Dear colleague,

When an ArF resist bleaches on its bottom antireflective coating, its interference swing grows during the exposure. For weak reflections the peak-to-valley swing of the energy coupled into the film, divided by its mean, is

$$S=4\sqrt{R_1R_2}\;e^{-\Lambda},\qquad \Lambda=\int_0^d\left(Am+B\right)dz .$$

Complete bleaching multiplies this instantaneous swing by $e^{Ad}$. Below I derive both statements, then the path between the unbleached and the bleached state, and finally the swing of the accumulated energy.

## 1. Premises and conventions

**Geometry.** A plane wave of vacuum wavelength $\lambda$ falls from air, at normal incidence, on a flat resist film of thickness $d$. The depth $z$ runs downward from $z=0$ at the top surface to $z=d$ at the coating. Fields vary in time as $e^{-i\omega t}$, and the complex index of the resist is $n+i\kappa$ with $\kappa\ge 0$, so that a downgoing wave decays with $z$.

**Reflections.** Let $r_1$ be the amplitude reflection coefficient of the top surface for a wave arriving from air. Let $r_2$ be that of the coating, with everything beneath it, for a wave arriving from the resist. The reflectances are $R_1=|r_1|^2$ and $R_2=|r_2|^2$.

**Absorption.** The intensity absorption coefficient follows Dill's form,

$$\alpha=\frac{4\pi\kappa}{\lambda}=Am+B .$$

Here $m$ is the fraction of the bleachable absorber that is still intact, $A>0$ is the bleachable part of the absorption and $B\ge 0$ the part that stays. Before exposure $m=1$; after complete bleaching $m=0$.

**What stays fixed.** The real index $n$ is uniform and independent of $m$, and $r_1$ and $r_2$ do not change during the exposure.

**Smooth profile.** Between the two end states, $m$ is taken as a smooth function of depth which itself reflects no light. The fine modulation that standing waves write into $m$ is left out. At the end states $m$ is uniform, so this premise is not used there.

**Weak reflection.** The product $\sqrt{R_1R_2}\,e^{-\Lambda}$ is small compared with 1, and $S$ is kept to first order in it.

## 2. The downgoing wave

Let the incident field at the top surface have amplitude $E_0$. Just below that surface, let $a$ be the total downgoing amplitude and $b$ the total upgoing one.

One pass through the film multiplies an amplitude by $e^{i\beta}$, with

$$\beta=\frac{2\pi}{\lambda}\int_0^d (n+i\kappa)\,dz=\frac{2\pi n d}{\lambda}+\frac{i\Lambda}{2}.$$

The imaginary part follows from $\kappa=\lambda\alpha/4\pi$, which gives $(2\pi/\lambda)\int\kappa\,dz=\tfrac12\int\alpha\,dz=\Lambda/2$.

The upgoing wave at the top is the downgoing one after a pass down, a reflection at the coating and a pass up:

$$b=r_2e^{2i\beta}a .$$

The downgoing wave has two sources: transmitted incident light, with amplitude transmission coefficient $t_1$, and upgoing light reflected at the underside of the top surface. With $N$ the complex index of the resist at the surface, Fresnel's coefficient from air is $r_1=(1-N)/(1+N)$. Exchanging the two media reverses its sign, so the underside reflects with $-r_1$. Hence

$$a=t_1E_0-r_1b=t_1E_0-r_1r_2e^{2i\beta}a ,$$

and solving for $a$ gives

$$a=\frac{t_1E_0}{1+r_1r_2e^{2i\beta}} .$$

This contains all the multiple reflections. Now separate the magnitude and the phase of the round-trip term:

$$r_1r_2e^{2i\beta}=\rho\,e^{i\theta},\qquad \rho=\sqrt{R_1R_2}\,e^{-\Lambda},\qquad \theta=\frac{4\pi nd}{\lambda}+\arg(r_1r_2).$$

The attenuation in $\rho$ is $e^{-\Lambda}$ and not $e^{-2\Lambda}$. A round trip has two passes, but $\rho$ is a ratio of amplitudes, and each pass reduces an amplitude by $e^{-\Lambda/2}$.

## 3. What "coupled energy" means

I define the coupled energy rate $J$ as the intensity of the downgoing wave just below the top surface, relative to the incident intensity:

$$J=\frac{n|a|^2}{|E_0|^2}=\frac{J_0}{|1+\rho e^{i\theta}|^2}=\frac{J_0}{1+2\rho\cos\theta+\rho^2},\qquad J_0=n|t_1|^2 .$$

To see why this quantity governs the exposure inside the film, write $\tau(z)=\int_0^z\alpha\,dz'$. At depth $z$ the downgoing amplitude has magnitude $|a|e^{-\tau/2}$. The upgoing one has travelled to the coating and back up to $z$, so its magnitude is $|a|\sqrt{R_2}\,e^{-(2\Lambda-\tau)/2}$. The squared field is therefore

$$|E(z)|^2=|a|^2\left[e^{-\tau}+R_2e^{-(2\Lambda-\tau)}+2\sqrt{R_2}\,e^{-\Lambda}\cos\psi(z)\right],$$

$$\psi(z)=\frac{4\pi n(d-z)}{\lambda}+\arg r_2 .$$

The prefactor of the cosine does not depend on depth, because $e^{-\tau/2}e^{-(2\Lambda-\tau)/2}=e^{-\Lambda}$. Over a depth interval of one fringe, $\lambda/2n$, the phase $\psi$ changes by $2\pi$ and the cosine term averages to zero. What remains is $|a|^2$ times a factor independent of $\theta$. Thus the fringe-averaged intensity at any depth has the same relative swing as $J$.

The total power absorbed in a film that does not hold a whole number of fringes can retain a contribution from the cosine term. That power is a different quantity from $J$, and the swing derived here is that of $J$.

## 4. The swing ratio

A change of thickness by $\lambda/4n$ changes $\theta$ by $\pi$ and takes $J$ from a peak to a valley. It also changes $\Lambda$. To separate the interference from this drift, I define $S$ by letting $\theta$ run through a full period at fixed $\Lambda$:

$$S=\frac{J_{\max}-J_{\min}}{\langle J\rangle_\theta}.$$

The peak lies at $\theta=\pi$ and the valley at $\theta=0$, so

$$J_{\max}-J_{\min}=J_0\left[\frac{1}{(1-\rho)^2}-\frac{1}{(1+\rho)^2}\right]=\frac{4\rho J_0}{(1-\rho^2)^2}.$$

For the mean, expand the amplitude in a geometric series, which converges for $\rho<1$:

$$\frac{1}{1+\rho e^{i\theta}}=\sum_{j=0}^{\infty}(-\rho)^je^{ij\theta}.$$

In the squared magnitude, products of different orders average to zero over $\theta$, and the equal orders add:

$$\langle J\rangle_\theta=J_0\sum_{j=0}^\infty\rho^{2j}=\frac{J_0}{1-\rho^2}.$$

Dividing gives

$$S=\frac{4\rho}{1-\rho^2}=4\rho+O(\rho^3).$$

To first order in $\rho$ this is the stated law,

$$\boxed{S=4\sqrt{R_1R_2}\,\exp\left[-\int_0^d(Am+B)\,dz\right]}$$

The factor 4 has a simple origin. To first order $J=J_0(1-2\rho\cos\theta)$: interference gives the factor 2, and the distance from $-1$ to $+1$ of the cosine gives another 2.

## 5. The two end states

Before exposure $m=1$ throughout, so $\Lambda=(A+B)d$ and

$$S_{\text{un}}=4\sqrt{R_1R_2}\,e^{-(A+B)d}.$$

After complete bleaching $m=0$ throughout, so $\Lambda=Bd$ and

$$S_{\text{bl}}=4\sqrt{R_1R_2}\,e^{-Bd}.$$

The reflectances and $B$ cancel in the ratio:

$$\boxed{\frac{S_{\text{bl}}}{S_{\text{un}}}=e^{Ad}}$$

Bleaching leaves both reflectors as they were. It removes absorption from the path between them, so the wave returning from the coating interferes more strongly at the top surface.

## 6. The growth during exposure

For the path between the end states I add the premise $R_2\ll1$ and neglect bleaching by the upgoing wave, whose intensity at any depth is, by section 3, at most $R_2$ times that of the downgoing one. I calculate $m$ from the single-pass intensity $I(z,t)$, taken to have a constant value $I_0$ just below the surface. With the rate constant $C$, Dill's equations are

$$\frac{\partial I}{\partial z}=-(Am+B)I,\qquad \frac{\partial m}{\partial t}=-CIm,\qquad m(z,0)=1 .$$

**Direction of the change.** Differentiating $\ln S=\text{const}-\Lambda$ with respect to time, and inserting the second equation, gives

$$\frac{d\ln S}{dt}=-A\int_0^d\frac{\partial m}{\partial t}\,dz=AC\int_0^dIm\,dz>0 .$$

The swing therefore grows as long as intact absorber remains. At the start, $m=1$ and $I=I_0e^{-(A+B)z}$. With $u_0=CI_0t$ as a dimensionless exposure, the initial rate is

$$\left.\frac{d\ln S}{du_0}\right|_{0}=A\int_0^de^{-(A+B)z}dz=\frac{A}{A+B}\left[1-e^{-(A+B)d}\right].$$

**Approach to the bleached state.** Because $m\le1$, the intensity at any depth is at least $I_0e^{-(A+B)d}$. Hence $m\le\exp[-CI_0e^{-(A+B)d}\,t]$, which tends to zero throughout the film. It follows that $\Lambda\to Bd$ and $S\to S_{\text{bl}}$.

**The whole path.** Define the local dimensionless exposure

$$u(z,t)=C\int_0^tI(z,t')\,dt' .$$

The rate equation then integrates to $m=e^{-u}$. Differentiate $u$ with respect to depth, use the absorption law, and change the integration variable through $dv=CI\,dt'$ at fixed $z$:

$$\frac{\partial u}{\partial z}=-C\int_0^t(Am+B)I\,dt'=-\int_0^u\left(Ae^{-v}+B\right)dv=-g(u),$$

$$g(u)=A\left(1-e^{-u}\right)+Bu .$$

At a given time this is a first-order equation in depth. Separating variables determines the exposure $u_d$ at the bottom from $u_0$ at the top:

$$\int_{u_d}^{u_0}\frac{du}{g(u)}=d .$$

For the attenuation, note that $g'(u)=Ae^{-u}+B$ is the local absorption coefficient. With $dz=-du/g$,

$$\Lambda=\int_{u_d}^{u_0}\frac{g'(u)}{g(u)}\,du=\ln\frac{g(u_0)}{g(u_d)} .$$

The instantaneous swing at any stage of the exposure is therefore

$$S(t)=4\sqrt{R_1R_2}\;\frac{g(u_d)}{g(u_0)} .$$

**A closed case.** For $B=0$ the depth integral is elementary:

$$\frac1A\ln\frac{e^{u_0}-1}{e^{u_d}-1}=d\quad\Longrightarrow\quad e^{u_d}=1+\left(e^{u_0}-1\right)e^{-Ad}.$$

Inserting this into $g(u_d)/g(u_0)=(1-e^{-u_d})/(1-e^{-u_0})$ gives

$$S=4\sqrt{R_1R_2}\;\frac{e^{u_0}}{e^{u_0}+e^{Ad}-1}.$$

At $u_0=0$ the fraction equals $e^{-Ad}$, and for $u_0\to\infty$ it tends to 1. The ratio of the end values is again $e^{Ad}$.

## 7. The swing of the accumulated energy

An exposure of duration $t$ adds up the coupled energy of all its stages. To first order in $\rho$, with $\theta$ constant in time, the accumulated quantity is

$$\int_0^tJ\,dt'=J_0\left[t-2\cos\theta\int_0^t\rho(t')\,dt'\right].$$

Its peak-to-valley swing relative to its mean is the time average of the instantaneous swing:

$$S_{\text{acc}}=\frac1t\int_0^tS(t')\,dt'=4\sqrt{R_1R_2}\,\frac1t\int_0^te^{-\Lambda(t')}dt' .$$

Since $I(d,t')=I_0e^{-\Lambda(t')}$, the last integral equals $u_d/(CI_0)$. With $u_0=CI_0t$,

$$S_{\text{acc}}=4\sqrt{R_1R_2}\,\frac{u_d}{u_0} .$$

The instantaneous swing increases with time, so for $t>0$ its average lies above the starting value and below the current value:

$$S_{\text{un}}<S_{\text{acc}}(t)<S(t)<S_{\text{bl}} .$$

The factor $e^{Ad}$ thus compares instantaneous swings at the two end states. The accumulated energy shows a smaller increase after any finite exposure.

## 8. Numerical illustration: an ArF resist on a bottom antireflective coating

Take a model film of thickness $d=$ 150 nm, exposed at $\lambda=$ 193 nm. The following parameters are assumed:

- real index of the resist, $n=$ 1.7;
- reflectance of the coating seen from the resist, $R_2=$ 0.01;
- bleachable absorption, $A=$ 0.002 nm$^{-1}$;
- remaining absorption, $B=$ 0.001 nm$^{-1}$.

With the real index in Fresnel's formula, the top surface has

$$R_1=\left(\frac{n-1}{n+1}\right)^2 ,$$

which equals 0.0672. The common prefactor $4\sqrt{R_1R_2}$ is 0.104. The two end states follow:

| State | $\Lambda$ | $\rho$ | $S$ in percent |
|---|---|---|---|
| unbleached, $m=1$ | 0.450 | 0.0165 | 6.61 |
| bleached, $m=0$ | 0.150 | 0.0223 | 8.93 |

The instantaneous swing grows by the factor $e^{Ad}=$ 1.350. Its initial logarithmic growth rate is 0.242 per unit of $u_0$. The swing of the accumulated energy lies between the two values in the last column for any finite exposure. A peak and the neighbouring valley are 28.4 nm apart in thickness.

How far does the swing of the accumulated energy lag behind the instantaneous swing as the resist bleaches? The plot shows both, divided by $S_{\text{bl}}$, against $u_0$ for the film's $Ad=$ 0.300, but with $B=0$, so that the closed case of section 6 applies. Both rise from $e^{-Ad}=$ 0.741, but at $u_0=8$ the instantaneous swing has practically reached its bleached value, while the accumulated one stands at 0.963 of it.

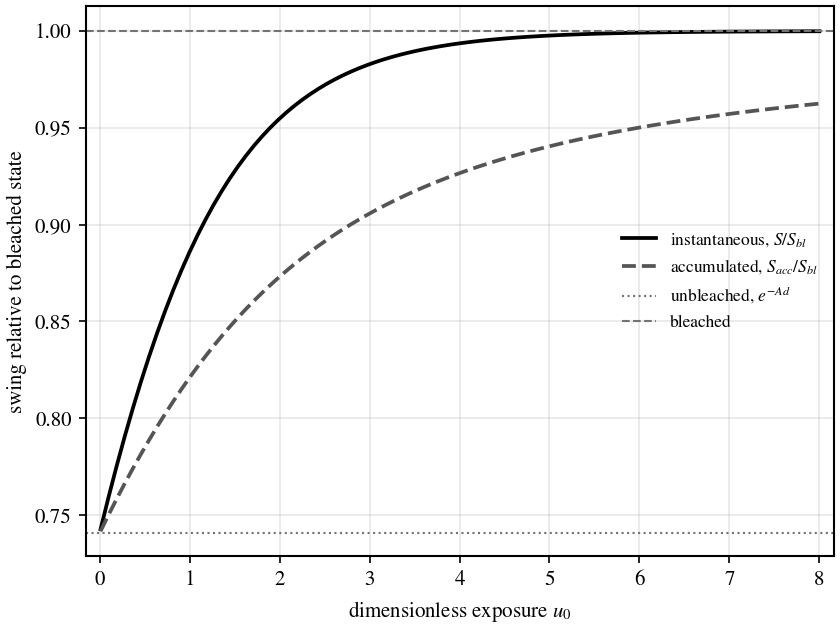

Two premises can be checked within the model. First, the formula $S=4\rho/(1-\rho^2)$, without expansion in $\rho$, gives a growth factor of 1.350. Second, putting the complex index into Fresnel's formula changes $|r_1|$ by 0.179 percent between the two states, where the derivation held it constant. The reflectance $R_2$ is held constant by assumption, and the numbers describe this model film.